**Result.** A thick periodic mirror consists of layers A and B, and A absorbs more strongly. Let $\Gamma$ be the fraction of each period filled by A. At first order and near normal incidence, the peak reflectivity is greatest at the solution $\Gamma^*$ of

$$\tan(\pi\Gamma)=\pi\left[\Gamma+\frac{\beta_B}{\beta_A-\beta_B}\right],\qquad 0<\Gamma^*<\tfrac12 .$$

## Comments on the terms

**1. Signs and symbols.** The time factor is $e^{-i\omega t}$, and $z$ points into the mirror. Each layer has index $n=1-\delta+i\beta$, hence permittivity $\varepsilon=1-2\delta+2i\beta$ to first order. Take $\beta_A>\beta_B>0$ and write

$$\Delta\delta=\delta_A-\delta_B,\quad \Delta\beta=\beta_A-\beta_B,\quad f=\frac{\Delta\delta}{\Delta\beta},\quad g=\frac{\beta_B}{\Delta\beta}.$$

The vacuum wavenumber is $k=2\pi/\lambda$, the period is $\Lambda$, and $q=\pi/\Lambda$. First order means that $q$ lies near $k$.

**2. "Thick".** The number of periods is infinite, so removing whole periods from the front leaves the same mirror.

**3. "Peak".** The wavelength and the four optical constants are fixed. For each $\Gamma$ the period $\Lambda$ is tuned until $R=|r|^2$ is largest. This peak value is then compared between different $\Gamma$.

**4. Weak contrast.** Multiply all four constants by a common factor $\zeta$ and let $\zeta\to0$, with $1-q^2/k^2$ scaled in proportion. The result is the leading term of this limit. The front face against vacuum then adds a reflection amplitude of order $\zeta$, which vanishes in the limit, while $r$ stays finite.

**5. Two averages.** Put $z=0$ at the centre of an A layer. The mean permittivity and the coefficient of $e^{\pm2iqz}$ are

$$\bar\varepsilon=\varepsilon_B+\Gamma\Delta\varepsilon,\qquad \varepsilon_1=\frac{\Delta\varepsilon}{\Lambda}\int_{-\Gamma\Lambda/2}^{\Gamma\Lambda/2}e^{-2iqz}dz=\Delta\varepsilon\,\frac{\sin\pi\Gamma}{\pi},$$

with $\Delta\varepsilon=2(-\Delta\delta+i\Delta\beta)$. The mean constants are $\bar\delta=\delta_B+\Gamma\Delta\delta$ and $\bar\beta=\beta_B+\Gamma\Delta\beta=\Delta\beta(\Gamma+g)$.

## First derivation: coupled waves and an explicit reflectivity

**6. From the wave equation to two amplitudes.** Insert $E=F(z)e^{iqz}+G(z)e^{-iqz}$ into $E''+k^2\varepsilon E=0$. The derivatives $F'$ and $G'$ are of order $\zeta$, while $F''$ and $G''$ are of order $\zeta^2$ and drop out. Harmonics that lead to $e^{\pm3iqz}$ and beyond create fields of order $\zeta$, which act back on $F$ and $G$ at order $\zeta^2$. Collecting the factors of $e^{iqz}$ and $e^{-iqz}$ leaves

$$F'=i(uF+\kappa G),\qquad G'=-i(uG+\kappa F),$$

$$u=\frac{k^2}{2q}\left(\bar\varepsilon-\frac{q^2}{k^2}\right),\qquad \kappa=\frac{k^2}{2q}\,\varepsilon_1 .$$

Let $b=\operatorname{Im}u=k^2\bar\beta/q$. Then

$$\frac ub=x+i,\qquad \frac{\kappa}{b}=(i-f)\,y,\qquad y=\frac{\sin\pi\Gamma}{\pi(\Gamma+g)} .$$

The real number $x$ is the detuning, set by $\Lambda$. Since $\sin\pi\Gamma<\pi\Gamma$, we have $0<y<1$.

**7. Which root is physical.** The ratio $r=G/F$ obeys $r'=-i(\kappa+2ur+\kappa r^2)$. In an infinitely thick mirror $r$ is the same at every depth, so

$$\kappa r^2+2ur+\kappa=0 .$$

The product of the roots is 1. The net flux $P=|F|^2-|G|^2$ obeys

$$P'=-2b(|F|^2+|G|^2)-4by\operatorname{Re}(F^*G)<0,$$

because $y<1$ and $2|\operatorname{Re}(F^*G)|\le|F|^2+|G|^2$. The flux falls to zero at great depth, so it is positive at the front, and the physical root has $|r|<1$.

**8. The peak without solving the quadratic.** Write $r=\rho e^{i\varphi}$. The quadratic becomes $(i-f)(r+1/r)=-2(x+i)/y$. Its imaginary part does not contain $x$:

$$\left(\frac1\rho+\rho\right)\cos\varphi+f\left(\frac1\rho-\rho\right)\sin\varphi=-\frac2y .$$

Its real part assigns a real detuning to each pair $(\rho,\varphi)$ that satisfies this equation. A suitable $\varphi$ exists if and only if

$$\left(\frac1\rho+\rho\right)^2+f^2\left(\frac1\rho-\rho\right)^2\ge\frac4{y^2}.$$

The left side falls as $\rho$ rises from 0 to 1, and it ends at 4, below $4/y^2$. The largest $\rho$ therefore gives equality. With $w=(1-R)/(1+R)$ and $4R/(1+R)^2=1-w^2$, equality reads $1+f^2w^2=(1-w^2)/y^2$, so

$$R_{\rm peak}=\frac{1-w}{1+w},\qquad w=\sqrt{\frac{1-y^2}{1+f^2y^2}} .$$

**9. Where the peak sits.** At equality, $\cos\varphi=-\tfrac y2(1/\rho+\rho)$ and $\sin\varphi=-\tfrac y2f(1/\rho-\rho)$. Inserting both into the real part gives $x=-fy^2$. Since $x=(\operatorname{Re}\bar\varepsilon-q^2/k^2)/(2\bar\beta)$, the tuned period follows from

$$\left(\frac{\lambda}{2\Lambda}\right)^2=1-2\bar\delta+2\bar\beta fy^2 .$$

**10. Why $\delta$ leaves the optimum.** As $y$ grows, the numerator in $w^2$ falls and the denominator does not fall. Thus $w$ falls and $R_{\rm peak}$ rises. The number $f$ does not depend on $\Gamma$, so the best $\Gamma$ is the one that maximises $y$, and $y$ contains no $\delta$. The derivative $dy/d\Gamma$ has the sign of

$$H(\Gamma)=\pi(\Gamma+g)\cos\pi\Gamma-\sin\pi\Gamma,\qquad H'=-\pi^2(\Gamma+g)\sin\pi\Gamma<0 .$$

Since $H(0)=\pi g>0$ and $H(\tfrac12)=-1$, there is one zero in $0<\Gamma<1$. It lies below $\tfrac12$ and is the maximum. Dividing $H=0$ by $\cos\pi\Gamma$ gives the stated equation.

## Second derivation: first variations of the mirror

This route uses neither the coupled equations nor a formula for $R$. It asks how $r$ responds to three changes of the mirror.

**11. The response formula.** Let the front medium have wavenumber $q$, with the field $e^{iqz}+re^{-iqz}$ in it. By comment 4, exchanging vacuum for this medium does not alter the limit of $R$. Let $E$ belong to $\varepsilon$ and $E_1$ to $\varepsilon+\delta\varepsilon$. The two wave equations give

$$(EE_1'-E_1E')'=-k^2\,\delta\varepsilon\,EE_1 .$$

The bracket vanishes at great depth through absorption, and in the front medium it equals $-2iq(r_1-r)$. Integration yields

$$r_1-r=\frac{ik^2}{2q}\int\delta\varepsilon\,EE_1\,dz,\qquad \delta r=\frac{ik^2}{2q}\int\delta\varepsilon\,E^2\,dz,$$

the second form to first order in $\delta\varepsilon$.

**12. First change: add one period.** Replace a slice of front medium, of thickness $\Lambda$, by one more period. The mirror is the same one moved forward by $\Lambda$, and the round-trip phase is $2q\Lambda=2\pi$, so $r$ does not change. Across one period the field keeps its form to leading order, with $E^2=e^{2iqz}+2r+r^2e^{-2iqz}$. The response formula with $\delta\varepsilon=\varepsilon-q^2/k^2$ therefore requires

$$\varepsilon_1(1+r^2)+2\left(\bar\varepsilon-\frac{q^2}{k^2}\right)r=0 .$$

Divide by $r$ and take the imaginary part:

$$\frac{\sin\pi\Gamma}{\pi}\operatorname{Im}\left[\Delta\varepsilon\left(r+\frac1r\right)\right]=-4\Delta\beta(\Gamma+g).$$

**13. Second change: retune the period.** The balance above contains $\Lambda$ through the real number $q^2/k^2$. Retuning thus acts as a real shift $\eta$ of $\varepsilon$ throughout the mirror. From one period to the next, $E^2$ is multiplied by a constant $\mu$ with $|\mu|<1$. With $S=\sum_j\mu^j=1/(1-\mu)$,

$$\frac{\partial\ln R}{\partial\eta}=2\operatorname{Re}\left(\frac1r\frac{\partial r}{\partial\eta}\right)=2\operatorname{Re}\left(\frac{ik^2}{2q}\,2\Lambda S\right)=-\frac{2k^2\Lambda}{q}\operatorname{Im}S .$$

At the peak $S$ is real. Then $\mu$ is real too, and $S>0$.

**14. Third change: widen the absorber.** Raise $\Gamma$ by $d\Gamma$. At each face $z=\pm\Gamma\Lambda/2$ a strip of width $\Lambda\,d\Gamma/2$ turns from B into A. Adding $E^2$ at both faces gives

$$\frac{\partial r}{\partial\Gamma}=\frac{ik^2}{2q}\Lambda S\,\Delta\varepsilon\left[(1+r^2)\cos\pi\Gamma+2r\right].$$

With $S$ real and $\operatorname{Im}\Delta\varepsilon=2\Delta\beta$, comment 12 turns this into

$$\frac{\partial\ln R}{\partial\Gamma}=-\frac{k^2\Lambda S}{q}\operatorname{Im}\left\{\Delta\varepsilon\left[\left(r+\frac1r\right)\cos\pi\Gamma+2\right]\right\}=\frac{4k^2\Lambda S\,\Delta\beta}{q}\left[\pi(\Gamma+g)\cot\pi\Gamma-1\right].$$

It vanishes when $\tan\pi\Gamma=\pi(\Gamma+g)$.

**15. Why this point is the maximum.** By comment 12, $|r+1/r|$ grows without bound as $\Gamma\to0$, as $\Gamma\to1$, or as $|\eta|\to\infty$; the first case needs $\beta_B>0$. In each case $R\to0$. The greatest $R$ is therefore reached at an interior point, where both derivatives vanish. The right side of the condition is positive, so $\tan\pi\Gamma>0$ and $\Gamma<\tfrac12$. There $\tan\pi\Gamma-\pi\Gamma$ rises steadily from 0 to infinity and equals $\pi g$ once. That one solution is the maximum.

**16. The slopes agree as well.** At the peak of the first route, $(u+\kappa r)^2=u^2-\kappa^2=-b^2(1-y^2)(1+f^2y^2)$. The amplitudes decay as $e^{-sz}$ with $s=b\sqrt{(1-y^2)(1+f^2y^2)}$, so $S=1/(2s\Lambda)$ to leading order. Comment 14 then becomes

$$\frac{d\ln R_{\rm peak}}{d\Gamma}=\frac{2}{\sqrt{(1-y^2)(1+f^2y^2)}}\,\frac{d\ln y}{d\Gamma},$$

which is also the derivative of the explicit formula in comment 8.

## What each route assumes

**17. Shared premises.** Both routes take sharp, flat interfaces, strict periodicity, infinite thickness, weak contrast, $\beta_A>\beta_B>0$, and optical constants that stay fixed while $\Lambda$ is tuned. A tilt $\theta$ from the normal in s polarization replaces $\varepsilon$ by $\varepsilon-\sin^2\theta$ in the wave equation. This real constant joins the detuning, and $y$ is unchanged. For p polarization the derivations cover the limit $\theta\to0$.

**18. First route.** It assumes slowly varying amplitudes and keeps the resonant harmonic. In return it gives the peak value, the tuned period and the optimum.

**19. Second route.** It assumes that the field keeps its two-wave form across one period, and that the mirror repeats itself when a period is added. It finds the optimum from stationarity, and comment 15 shows that this point is the maximum.

## A model mirror at 13.5 nm

**20. Inputs and optimum.** Let A play the part of molybdenum and B that of silicon, with assumed constants $\delta_A=$ 0.075, $\beta_A=$ 0.0065, $\delta_B=$ 0.001 and $\beta_B=$ 0.002. The numbers below belong to this model. They give $g=$ 0.444 and $f=$ 16.4, and the optimum is $\Gamma^*=$ 0.383. Comment 9 gives a period of 6.90 nm, divided into 2.64 nm of A and 4.26 nm of B.

All three curves of the weak-contrast $R_{\rm peak}$ against $\Gamma$ have their maximum at the same $\Gamma^*$, marked by the vertical line, although their heights differ widely. Only $\delta_A$ changes from curve to curve, while $\delta_B=$ 0.001, $\beta_A=$ 0.0065 and $\beta_B=$ 0.002 are held fixed and the period is tuned to the peak at every point.

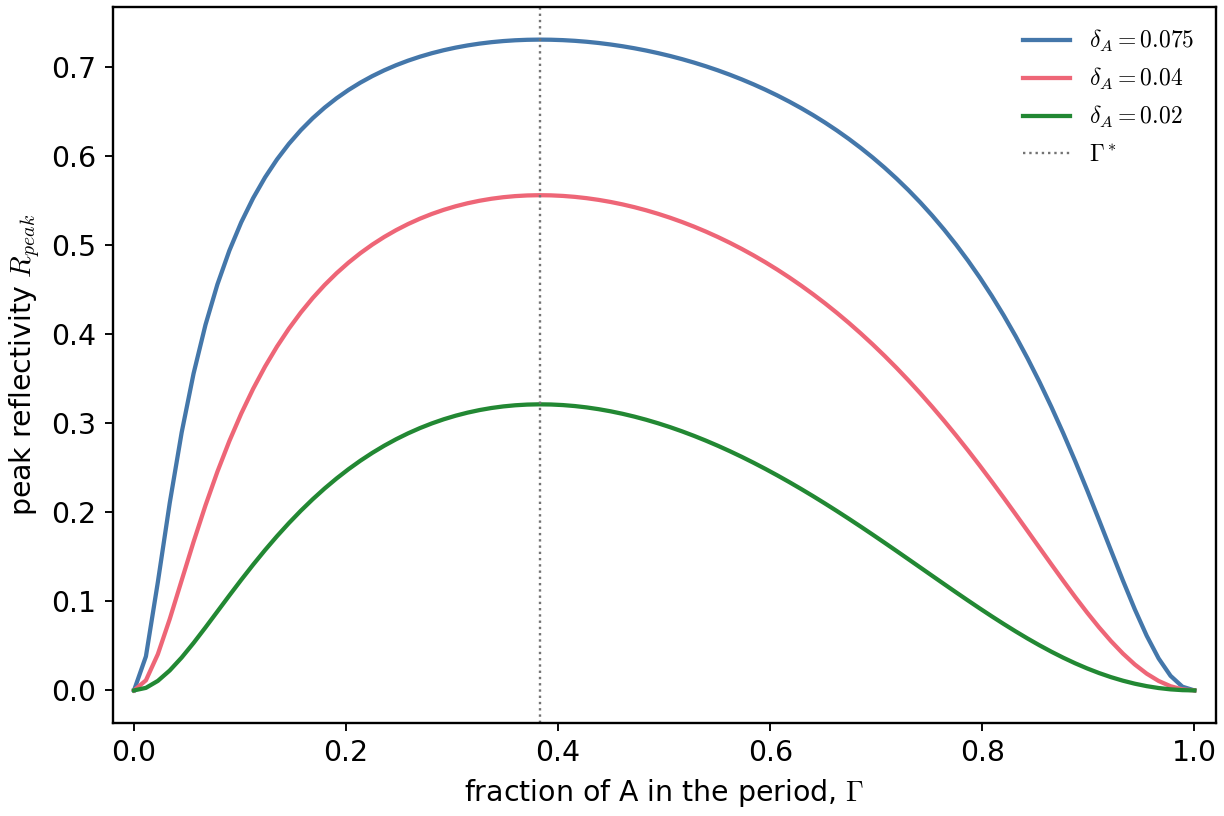

**21. A check that keeps the full contrast.** Let the mirror face vacuum at the centre of an A layer. With $T_j=\tan(n_jkd_j/2)$ for layers of thickness $d_j$, matching $E$ and $E'$ through half a period and its mirror image gives, for the field that repeats up to a factor,

$$Z^2=\frac{(1-n_AT_AT_B/n_B)(n_AT_A+n_BT_B)}{(T_A/n_A+T_B/n_B)(1-n_BT_AT_B/n_A)},\qquad r=\frac{1-Z}{1+Z}.$$

The sign of $Z$ is chosen so that $|r|<1$. The last column tunes the period anew for this expression.

| $\Gamma$ | $y$ | $R_{\rm peak}$, weak contrast | $R_{\rm peak}$, full contrast |
|---|---|---|---|
| 1/4 | 0.324 | 0.703 | 0.703 |
| 0.383 | 0.359 | 0.730 | 0.734 |
| 1/2 | 0.337 | 0.714 | 0.721 |

With all four constants multiplied by 0.001 and the period taken from comment 9, maximising the full expression over $\Gamma$ gives 0.383. This agrees with $\Gamma^*$ to within half a percent, as the weak-contrast limit requires.